\subsection*{Quality factor of exchange oscillations under exponential exchange control}

\paragraph{Problem.}
A model singlet--triplet qubit in a GaAs double quantum dot holds one electron in each dot. Its detuning $\varepsilon$ is an energy. The zero of $\varepsilon$ lies at the crossing of the $(1,1)$ and $(0,2)$ charge configurations, and a rising $\varepsilon$ lowers $(0,2)$ relative to $(1,1)$. At negative detuning the exchange splitting $J=E_{T_0}-E_S$ is modelled by
\begin{equation}
J(\varepsilon)=J_0\,e^{\varepsilon/\varepsilon_0},
\label{eq:law}
\end{equation}
with the assumed parameters $J_0=1\,\mu\mathrm{eV}$ and $\varepsilon_0=100\,\mu\mathrm{eV}$.

The detuning is constant during each run and varies from run to run as $\varepsilon=\bar\varepsilon+\delta$. Here $\delta$ is Gaussian with zero mean and an assumed standard deviation $s=2\,\mu\mathrm{eV}$. Both dots feel the same constant magnetic field, and detuning noise is the sole source of dephasing. The qubit starts in $|{\uparrow\downarrow}\rangle$, and the probability of finding it there again is recorded against the exchange time $t$.

\begin{enumerate}
\item[(a)] Find the oscillation period $T_J$, the $1/e$ decay time $T_2^*$ and the quality factor $Q=T_2^*/T_J$ at the operating points $\bar\varepsilon_A=-50\,\mu\mathrm{eV}$ and $\bar\varepsilon_B=-150\,\mu\mathrm{eV}$.
\item[(b)] Find the noise $s$ that gives $Q=20$.
\end{enumerate}

\paragraph{Result.}
To first order in $\delta/\varepsilon_0$, the number of exchange periods within the decay time is
\begin{equation}
Q=\frac{\varepsilon_0}{\sqrt2\,\pi s},
\label{eq:Q}
\end{equation}
independent of $J$. For the data above, $Q=11.3$ at both operating points. Part (b) requires $s=1.13\,\mu\mathrm{eV}$.

\paragraph{Solution.}
\textit{Oscillation in a single run.} With the phase convention
\begin{equation}
|S\rangle=\frac{|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle}{\sqrt2},\qquad
|T_0\rangle=\frac{|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle}{\sqrt2},
\end{equation}
the initial state is $(|S\rangle+|T_0\rangle)/\sqrt2$. Equal fields in the two dots leave $|S\rangle$ and $|T_0\rangle$ uncoupled, so they acquire the relative phase $Jt/\hbar$. The return probability is therefore
\begin{equation}
P(t)=\left|\frac{1+e^{-iJt/\hbar}}{2}\right|^2
=\frac12\left[1+\cos\frac{Jt}{\hbar}\right].
\label{eq:P}
\end{equation}
With $\bar J=J(\bar\varepsilon)$, the period at the operating point is $T_J=2\pi\hbar/\bar J=h/\bar J$.

\textit{Average over runs.} Equation \eqref{eq:law} gives $dJ/d\varepsilon=J/\varepsilon_0$. To first order in $\delta/\varepsilon_0$,
\begin{equation}
J(\bar\varepsilon+\delta)=\bar J\left(1+\frac{\delta}{\varepsilon_0}\right).
\label{eq:lin}
\end{equation}
Insert this into the cosine of \eqref{eq:P} and expand the cosine of the sum. The term in $\sin[\bar Jt\delta/(\hbar\varepsilon_0)]$ is odd in $\delta$ and averages to zero. For the other term, set $\delta=sx$ and $k=\bar Jst/(\hbar\varepsilon_0)$, and use
\begin{equation}
\int_{-\infty}^{\infty}\frac{e^{-x^2/2}}{\sqrt{2\pi}}\cos(kx)\,dx=e^{-k^2/2}.
\end{equation}
The averaged return probability is
\begin{equation}
\langle P(t)\rangle=\frac12\left[1+
\exp\!\left(-\frac{\bar J^2s^2t^2}{2\hbar^2\varepsilon_0^2}\right)
\cos\frac{\bar Jt}{\hbar}\right].
\end{equation}
The Gaussian envelope equals $1/e$ when its exponent is $-1$, which gives
\begin{equation}
T_2^*=\frac{\sqrt2\,\hbar\,\varepsilon_0}{\bar J s}.
\label{eq:T2}
\end{equation}
Division by the period yields
\begin{equation}
Q=\frac{T_2^*}{T_J}
=\frac{\sqrt2\,\hbar\,\varepsilon_0}{\bar J s}\,\frac{\bar J}{2\pi\hbar}
=\frac{\varepsilon_0}{\sqrt2\,\pi s},
\end{equation}
which is \eqref{eq:Q}. The splitting $\bar J$ cancels because the slope $dJ/d\varepsilon$ is proportional to $J$.

\textit{Part (a).} At point $A$, equation \eqref{eq:law} gives
\begin{equation}
\bar J_A=(1\,\mu\mathrm{eV})\,
\exp\!\left(-\frac{50\,\mu\mathrm{eV}}{100\,\mu\mathrm{eV}}\right)
=0.607\,\mu\mathrm{eV}.
\end{equation}
The same steps at point $B$, with $T_J=h/\bar J$ and \eqref{eq:T2}, complete the table.

\begin{center}
\begin{tabular}{lcccc}
Point & $\bar J$ ($\mu$eV) & $T_J$ (ns) & $T_2^*$ (ns) & $Q$\\
\hline
$A$ & 0.607 & 6.82 & 76.7 & 11.3\\
$B$ & 0.223 & 18.5 & 209 & 11.3
\end{tabular}
\end{center}

From $A$ to $B$ the period and the decay time both grow by the factor $\bar J_A/\bar J_B=2.72$, so their ratio stays the same.

The decay time $T_2^*$ and the period $T_J$ are plotted on a logarithmic scale against the detuning $\bar\varepsilon$, with $J_0=1\,\mu\mathrm{eV}$, $\varepsilon_0=100\,\mu\mathrm{eV}$ and $s=2\,\mu\mathrm{eV}$ held fixed. Both fall as the detuning rises, along parallel straight lines. Their constant vertical separation is the factor $Q=11.3$, at $A$, at $B$ and at every detuning between them.

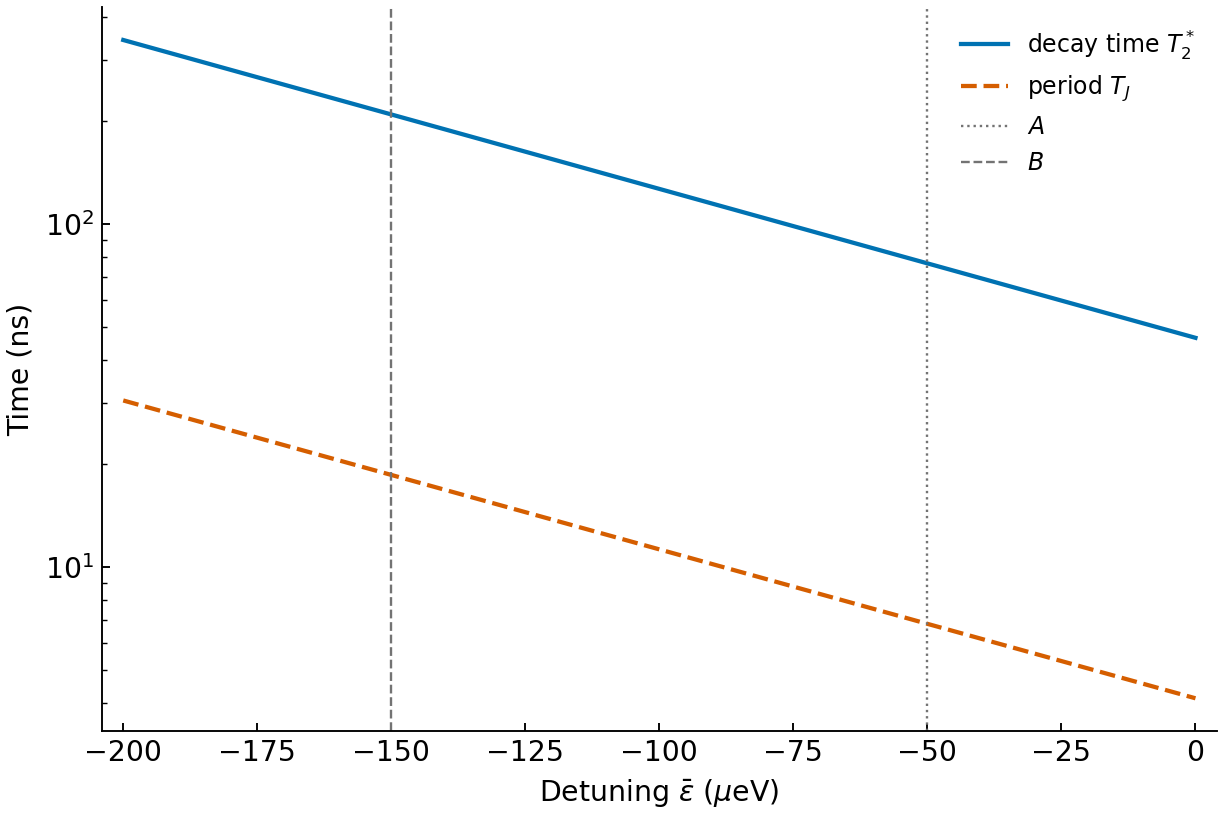

\textit{Part (b).} Solving \eqref{eq:Q} for the noise gives
\begin{equation}
s=\frac{\varepsilon_0}{\sqrt2\,\pi Q}
=\frac{100\,\mu\mathrm{eV}}{\sqrt2\,\pi\times 20}
=1.13\,\mu\mathrm{eV}.
\end{equation}

\textit{Check of the first-order step.} Let the exponential law hold over the whole noise distribution and keep it in full. The averaged cosine is then $\mathrm{Re}[e^{i\bar Jt/\hbar}C(t)]$, where $|C(t)|$ is the oscillation amplitude. At the time \eqref{eq:T2}, $\bar JT_2^*/\hbar=\sqrt2\,\varepsilon_0/s$. With $r=s/\varepsilon_0$,
\begin{equation}
C(T_2^*)=\int_{-\infty}^{\infty}\frac{e^{-x^2/2}}{\sqrt{2\pi}}
\exp\!\left[\frac{i\sqrt2}{r}\left(e^{rx}-1\right)\right]dx.
\end{equation}
This depends on $r$ alone and so has the same value at $A$ and $B$. For $r=0.0200$, numerical integration gives an amplitude $|C(T_2^*)|$ that exceeds $1/e$ by 0.047\,\% of $1/e$.